Dear colleague,

When a two-dimensional electron gas occupies one parabolic subband, its sheet density $n_s$, its temperature $T$ and its in-plane mass fix the height of the Fermi level above the bottom of that subband. I derive this relation for you in closed form, bound its distance from the degenerate and dilute limits, and then evaluate it for a model of your AlGaN/GaN channel.

### Premises and conventions

Let $z$ be the coordinate normal to the interface, and let $x$ and $y$ lie in its plane. I assume the following.

1. **Independent electrons.** Each electron moves in the same potential energy $V(z)$, which stands for the band offset, the field of the polarisation charge and the mean field of the other electrons. This potential does not depend on $x$ or $y$, and it binds at least one state in the $z$ direction.
2. **A parabolic band.** The motion in the plane has an isotropic effective mass $m$, and the motion along $z$ has a mass $m_z$. Both are independent of position, energy, density and temperature.
3. **Spin degeneracy.** There is no magnetic field and no spin splitting, so each orbital state carries two spin states of equal energy.
4. **One subband.** All the electrons are in the lowest subband; higher subbands are left out of the count of states.
5. **Equilibrium.** The electrons have one temperature $T>0$ and one chemical potential.
6. **A large sheet.** The sheet is a square of side $L$ with periodic boundary conditions, and I take $L\to\infty$ at fixed $n_s$.

By the Fermi level $E_F$ I mean the chemical potential at the actual temperature, measured on the same energy scale as $V(z)$. The density $n_s$ is the number of electrons per unit area, with both spins counted. Boltzmann's constant is $k_B$, and $k$ is the magnitude of the in-plane wave vector.

### The states of the subband

By premises 1 and 2, the envelope function of an electron is an eigenfunction of

$$
H=-\frac{\hbar^2}{2m}\left(\frac{\partial^2}{\partial x^2}+\frac{\partial^2}{\partial y^2}\right)-\frac{\hbar^2}{2m_z}\frac{\partial^2}{\partial z^2}+V(z).
$$

This is the sum of an operator in $x,y$ and an operator in $z$, so its eigenfunctions can be chosen as products,

$$
\psi=\frac{1}{L}\,e^{i(k_xx+k_yy)}\,\chi_j(z),\qquad
-\frac{\hbar^2}{2m_z}\chi_j''+V\chi_j=E_j\chi_j .
$$

Each bound solution $\chi_j$ defines a subband, and I call the lowest eigenvalue $E_0$. Acting on the plane wave, the in-plane part of $H$ gives $\hbar^2k^2/2m$, with $k^2=k_x^2+k_y^2$. The energies of the lowest subband are therefore

$$
E(k)=E_0+\frac{\hbar^2k^2}{2m}. \tag{1}
$$

The shape of the well and the mass $m_z$ enter (1) through the single number $E_0$. I shall therefore solve for the difference

$$
\mu\equiv E_F-E_0 .
$$

Because $V(z)$ contains the mean field of the electrons, $E_0$ may itself change with density and temperature. This does not affect the counting below, which is done in the potential belonging to the given $n_s$ and $T$. To refer $E_F$ to the conduction-band edge at the interface, you must add to $\mu$ the height of $E_0$ above that edge, which requires solving the equation for $\chi_0$.

### Counting the states

Periodic boundary conditions restrict $k_x$ and $k_y$ to integer multiples of $2\pi/L$. Each allowed wave vector thus takes up an area $(2\pi/L)^2$ of the wave-vector plane. By (1), the states with energy below some $E>E_0$ fill a disc whose radius obeys $k^2=2m(E-E_0)/\hbar^2$. For $L\to\infty$ the number of allowed wave vectors in the disc is its area divided by the area per wave vector. With the factor 2 of premise 3, the number of states per unit area of the sheet is

$$
\mathcal N(E)=\frac{2}{L^2}\,\frac{\pi k^2}{(2\pi/L)^2}=\frac{k^2}{2\pi}=\frac{m\,(E-E_0)}{\pi\hbar^2}.
$$

The density of states per unit area and unit energy is the derivative of $\mathcal N$. It is zero below $E_0$, and above $E_0$ it has the constant value

$$
D=\frac{m}{\pi\hbar^2}. \tag{2}
$$

If the electrons fill the lowest available states without leaving gaps, they reach up to a height $\varepsilon_F$ above $E_0$ given by $D\varepsilon_F=n_s$. This defines the zero-temperature Fermi energy

$$
\varepsilon_F=\frac{n_s}{D}=\frac{\pi\hbar^2n_s}{m}. \tag{3}
$$

### Filling the states at temperature T

By the Pauli principle, a state of given wave vector and spin holds either no electron or one. For independent electrons in equilibrium, the grand canonical weights of these two cases are $1$ and $e^{-(E-E_F)/k_BT}$. The mean occupation is the second weight divided by the sum of the two, which is the Fermi–Dirac function

$$
f(E)=\frac{1}{1+e^{(E-E_F)/k_BT}} .
$$

By premise 4, the sheet density is the integral of this occupation over the states of the lowest subband:

$$
n_s=D\int_{E_0}^{\infty}f(E)\,dE .
$$

I introduce the dimensionless energies $\xi=(E-E_0)/k_BT$ and $\eta=\mu/k_BT$. Then $dE=k_BT\,d\xi$ and $(E-E_F)/k_BT=\xi-\eta$, so that

$$
n_s=N_T\int_0^\infty\frac{d\xi}{1+e^{\xi-\eta}},\qquad
N_T\equiv Dk_BT=\frac{mk_BT}{\pi\hbar^2}. \tag{4}
$$

The quantity $N_T$ is the number of states per unit area in an energy interval of width $k_BT$. To do the integral, multiply the numerator and denominator by $e^{\eta-\xi}$. The numerator is then minus the derivative of the denominator:

$$
\frac{1}{1+e^{\xi-\eta}}=\frac{e^{\eta-\xi}}{1+e^{\eta-\xi}}
=-\frac{d}{d\xi}\ln\left(1+e^{\eta-\xi}\right).
$$

The logarithm vanishes as $\xi\to\infty$ and equals $\ln(1+e^\eta)$ at $\xi=0$. Hence

$$
n_s=N_T\ln\left(1+e^{\eta}\right). \tag{5}
$$

### Solving for the Fermi level

As $\eta$ runs from $-\infty$ to $+\infty$, the right side of (5) rises strictly and continuously from zero to infinity. Each positive density therefore belongs to one value of $\eta$. To find it, define the degeneracy parameter

$$
\theta\equiv\frac{n_s}{N_T}=\frac{\varepsilon_F}{k_BT}=\frac{\pi\hbar^2n_s}{mk_BT}.
$$

Dividing (5) by $N_T$ and exponentiating gives $e^\theta=1+e^\eta$. Since $\theta>0$, the difference $e^\theta-1$ is positive, and its logarithm gives $\eta=\ln(e^\theta-1)$. Multiplying by $k_BT$, we have the result:

$$
\boxed{\,E_F-E_0=k_BT\,\ln\left[\exp\left(\frac{\pi\hbar^2n_s}{mk_BT}\right)-1\right]\,} \tag{6}
$$

I made no expansion in $\theta$, so under premises 1 to 6 this holds for every $n_s>0$ and every $T>0$.

Two consequences follow directly. First, the occupation of the states at the bottom of the subband is

$$
f(E_0)=\frac{e^\eta}{1+e^\eta}=1-e^{-\theta}.
$$

These states are nearly full when $\theta\gg1$, which I call the degenerate case. When $\theta\ll1$, the dilute case, they are nearly empty, and so are all the states above them, because $f$ falls with energy. Second, $\mu$ vanishes when $e^\theta-1=1$, that is, at the density $N_T\ln2$. The Fermi level lies inside the subband at higher densities and below its bottom at lower ones.

### The degenerate limit

Write $e^\theta-1=e^\theta(1-e^{-\theta})$ in (6) and use $k_BT\theta=\varepsilon_F$:

$$
\mu=\varepsilon_F+k_BT\ln\left(1-e^{-\theta}\right). \tag{7}
$$

The logarithm is negative, so $\mu$ lies below $\varepsilon_F$. To bound the gap, put $u=e^{-\theta}$, which lies between 0 and 1, and write

$$
-\ln(1-u)=\int_0^u\frac{dt}{1-t}.
$$

Inside the interval the integrand lies between $1$ and $1/(1-u)$, so the integral lies between $u$ and $u/(1-u)$. Restoring $\theta$ gives

$$
k_BT\,e^{-\theta}<\varepsilon_F-\mu<\frac{k_BT}{e^\theta-1}. \tag{8}
$$

For $\theta\to\infty$ the upper bound, in units of $k_BT$, goes to zero, and we obtain the degenerate form

$$
E_F-E_0\to\varepsilon_F=\frac{\pi\hbar^2n_s}{m}.
$$

At fixed density $\theta$ is proportional to $1/T$, so (8) also shows that the gap vanishes faster than any power of $T$ as $T\to0$.

You can see the origin of this small gap by counting the electrons on the two sides of $E_F$, for $\mu>0$. Let $w=|E-E_F|/k_BT$. The probability that a state above $E_F$ is occupied is $1/(1+e^w)$, and the probability that a state below $E_F$ is empty is the same function of $w$. With the antiderivative found above, the density $n_>$ of electrons above $E_F$ and the density $n_v$ of vacant states below it are

$$
n_>=N_T\int_0^\infty\frac{dw}{1+e^w}=N_T\ln2,
$$

$$
n_v=N_T\int_0^\eta\frac{dw}{1+e^w}=N_T\left[\ln2-\ln\left(1+e^{-\eta}\right)\right].
$$

There are $D\mu$ states per unit area between $E_0$ and $E_F$, so

$$
n_s=D\mu-n_v+n_>=D\mu+N_T\ln\left(1+e^{-\eta}\right).
$$

Since $1+e^{-\eta}=1/(1-e^{-\theta})$, division by $D$ returns (7). Because the density of states is constant, the electrons above $E_F$ balance the vacancies below it, apart from the tail of vacancies that the subband bottom cuts off. The gap $\varepsilon_F-\mu$ measures that tail. The fraction of electrons above the Fermi level, $n_>/n_s=(\ln2)/\theta$, falls as $1/\theta$, whereas the gap falls exponentially.

### The dilute limit

For small $\theta$ a different factorisation is suited:

$$
e^\theta-1=\theta\,e^{\theta/2}\,\frac{\sinh(\theta/2)}{\theta/2}.
$$

Inserting it in (6) gives

$$
\mu=k_BT\ln\theta+\frac{\varepsilon_F}{2}+k_BT\ln\frac{\sinh(\theta/2)}{\theta/2}. \tag{9}
$$

To bound the last term, put $s=\theta/2$ and compare the two series

$$
\frac{\sinh s}{s}=\sum_{j=0}^\infty\frac{s^{2j}}{(2j+1)!},\qquad
e^{s^2/6}=\sum_{j=0}^\infty\frac{s^{2j}}{6^j\,j!}.
$$

Both begin with 1. In passing from $j$ to $j+1$, the first denominator is multiplied by $2(j+1)(2j+3)$ and the second by $6(j+1)$. These factors are equal for $j=0$, and the first is larger for $j\ge1$. All terms are positive, so $1<(\sinh s)/s<e^{s^2/6}$. Taking logarithms and using (9), we find

$$
\frac{\theta}{2}<\frac{\mu-k_BT\ln\theta}{k_BT}<\frac{\theta}{2}+\frac{\theta^2}{24}. \tag{10}
$$

Both bounds go to zero with $\theta$. On the scale of $k_BT$, the Fermi level therefore approaches

$$
\mu_B=k_BT\ln\theta=k_BT\ln\frac{\pi\hbar^2n_s}{mk_BT}. \tag{11}
$$

This is the Boltzmann form: replacing the integrand of (4) by the Boltzmann factor $e^{\eta-\xi}$ gives $n_s=N_Te^\eta$, whose solution is (11). The lower bound in (10) shows that $\mu_B$ lies below $\mu$ by more than $\varepsilon_F/2$ at every density and temperature. If you reach the dilute limit by raising $T$ at fixed $n_s$, the difference $\mu-\mu_B$ tends to the constant $\varepsilon_F/2$, while its ratio to $k_BT$ tends to zero.

### Dependence on temperature, density and mass

At fixed density, $\partial\theta/\partial T=-\theta/T$. Differentiating (7) then gives

$$
\left(\frac{\partial\mu}{\partial T}\right)_{n_s}=k_B\left[\ln\left(1-e^{-\theta}\right)-\frac{\theta}{e^\theta-1}\right]. \tag{12}
$$

Both terms in the bracket are negative, so heating at fixed density lowers the Fermi level relative to the subband bottom.

At fixed temperature, (6) depends on density and mass through the ratio $n_s/m$ in $\theta$. The derivative of $\ln(e^\theta-1)$ with respect to $\theta$ is $1/(1-e^{-\theta})$, and therefore

$$
n_s\frac{\partial\mu}{\partial n_s}=-m\frac{\partial\mu}{\partial m}=\frac{\varepsilon_F}{1-e^{-\theta}}. \tag{13}
$$

To first order, multiplying this energy by the relative uncertainty of your density, or of the mass you adopt, gives the resulting uncertainty of $\mu$. It tends to $\varepsilon_F$ in the degenerate limit and to $k_BT$ in the dilute limit.

### A criterion for the single-subband premise

The same result tells you what premise 4 demands of the well. Drop that premise, keep the others, and suppose that a fraction $p$ of the electrons is in higher subbands. The count leading to (5) still applies to the lowest subband, which now holds the density $(1-p)n_s$. The Fermi level thus stands above $E_0$ by

$$
\mu_p=k_BT\ln\left(e^{(1-p)\theta}-1\right), \tag{14}
$$

which is less than $\mu$ and decreases as $p$ grows.

Now take a model with two subbands, the second beginning at $E_1=E_0+\Delta$. By premise 2 it has the same density of states $D$, and by premise 5 it has the same Fermi level. Applying (6) to its density $pn_s$ gives $E_F-E_1=k_BT\ln(e^{p\theta}-1)$. Subtracting this from (14) eliminates $E_F$ and gives the separation at which the upper subband holds the fraction $p$:

$$
\Delta_p=k_BT\ln\frac{e^{(1-p)\theta}-1}{e^{p\theta}-1},\qquad 0<p<\tfrac12 . \tag{15}
$$

As $p$ grows, the numerator falls and the denominator rises, so $\Delta_p$ decreases strictly. In the two-subband model, a separation of at least $\Delta_p$ therefore keeps the upper fraction at or below $p$. It also keeps the Fermi level within $\mu-\mu_p$ of the value (6).

### The numbers for your channel

Take a model AlGaN/GaN channel at $T$ = 300 K with $n_s$ = 8.0 × 10¹² cm⁻². For the in-plane mass I use an assumed value of 0.2 times the free-electron mass, so the figures below belong to this model. Equations (2) to (4) give the following scales.

| Quantity | Value |
|---|---|
| Thermal energy $k_BT$ | 25.85 meV |
| Density of states $D$ | 8.35 × 10¹³ eV⁻¹ cm⁻² |
| Thermal sheet density $N_T$ | 2.16 × 10¹² cm⁻² |
| Zero-temperature Fermi energy $\varepsilon_F$ | 95.76 meV |
| Degeneracy parameter $\theta$ | 3.704 |

Your density exceeds $N_T\ln2$ = 1.50 × 10¹² cm⁻², so the Fermi level lies inside the subband. Equation (6) places it at

**$E_F-E_0$ = 95.11 meV.**

This is 0.645 meV below the degenerate value $\varepsilon_F$, between the bounds of 0.637 meV and 0.653 meV set by (8). The degenerate form is thus accurate here to better than one percent, although 18.7 percent of the electrons lie above $E_F$ and the occupation at the subband bottom is 0.975. The Boltzmann form (11) gives 33.85 meV, which is too low by 61.26 meV, more than twice $k_BT$.

The sheet density $n_s$ runs along the logarithmic axis of the figure, which compares (6) with its two limiting forms at $T$ = 300 K and a mass of 0.2 times the free-electron mass. The full result follows $\mu_B$ at low density, crosses the subband bottom at $N_T\ln2$ and then approaches $\varepsilon_F$ from below. Neither limit is accurate near the crossing, but at your density the full result has nearly joined the degenerate form.

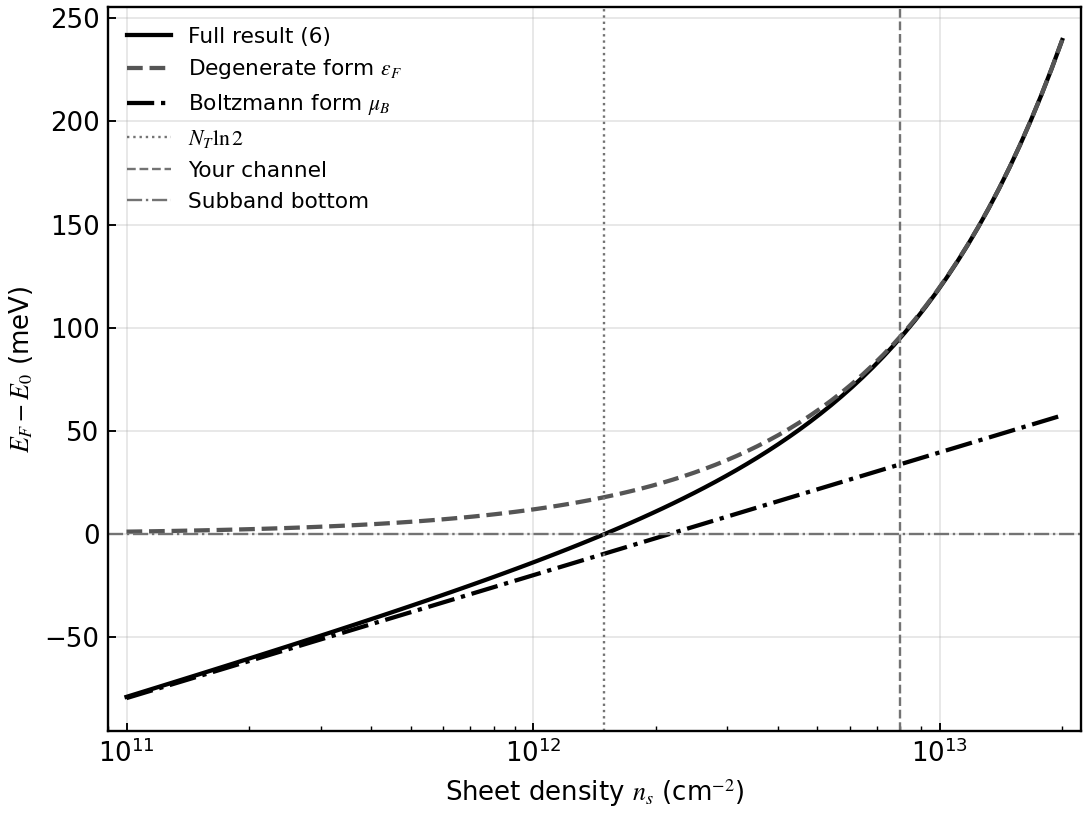

By (12), the temperature coefficient of $E_F-E_0$ at fixed density is −0.0102 meV/K. By (13), an increase of one percent in the density raises $E_F-E_0$ by 0.98 meV to first order, and the same relative increase in the mass lowers it by that amount. Either change is larger than the whole thermal correction to $\varepsilon_F$.

Finally, allow at most 1 percent of the electrons in a second subband. Equation (15) then requires a separation of at least 179 meV. When the two-subband model meets this condition, its Fermi level lies no more than 0.98 meV below the single-subband result of 95.11 meV above $E_0$.